A neutral scalar $h$ has no charge, yet it can couple to two photons if it changes the mass of a charged fermion, $m\to m(1+h/v)$, where $v$ is a fixed energy scale. The strength of that coupling follows from how the long-distance charge responds to $m$ when the short-distance charge is held fixed. The curves below show this response at one loop, for a model with a single Dirac fermion of unit charge and three choices of its mass.

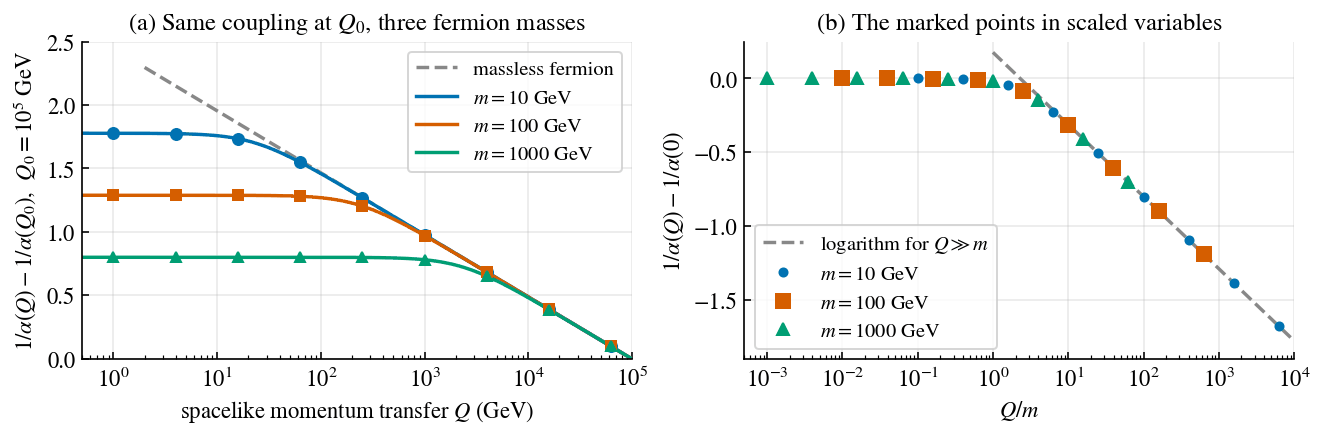

In panel (a) all curves are pinned together at the lower right, where $Q=Q_0$. The scalar alters the mass but not this short-distance coupling, so its effect at low energy is the vertical shift between the plateaus on the left.

**Reading.** The blue plateau lies at $1.78$ and the teal one at $0.80$, each to about $\pm0.02$. At worst, their difference is $0.98\pm0.04$. The masses differ by a factor of 100, so

$$
s\equiv-\frac{\partial(1/\alpha(0))}{\partial\ln m}\approx\frac{0.98\pm0.04}{\ln 100}=0.213\pm0.009 .
$$

A derivative taken over two decades is safe only if the plateau height is linear in $\ln m$. The orange plateau tests this: compare its gap to the blue one above with its gap to the teal one below. Panel (b) shows the reason. The marked points from all three masses share one curve in $Q/m$, so a heavier fermion has the same bend, moved along the same logarithmic line.

**From shift to coupling.** Well below the fermion mass, the photon Lagrangian is

$$
\mathcal L=-\frac{1}{16\pi\,\alpha(0)}F_{\mathcal A}^2,\qquad F_{\mathcal A}^2=4\pi\alpha(0)\,F^2,
$$

where $F$ is the usual field strength and $F_{\mathcal A}$ has the charge absorbed into it. A small, slowly varying $h$ raises $\ln m$ by $h/v$ and so changes $1/\alpha(0)$ by $-s\,h/v$. At fixed $F_{\mathcal A}$ this adds

$$
\mathcal L_{h\gamma\gamma}=\frac{s\,\alpha(0)}{4}\,\frac hv\,F^2 .
$$

With $\alpha(0)\approx1/137$, the coefficient of $(h/v)F^2$ is

$$
\frac{0.213\pm0.009}{4\times137}=(3.9\pm0.2)\times10^{-4}.
$$

The exact one-loop result, $\alpha/6\pi=3.87\times10^{-4}$, lies inside this range. It holds for a scalar mass far below $2m$.

The fermion mass itself has dropped out: equal *fractional* changes of $m$ move the plateau by equal amounts, however heavy the fermion is. Now follow the three curves to the right, until they merge. There a change of mass no longer shifts the coupling, so a nearly constant $h$ loses its hold on photons whose spacelike $Q$ is far above $m$.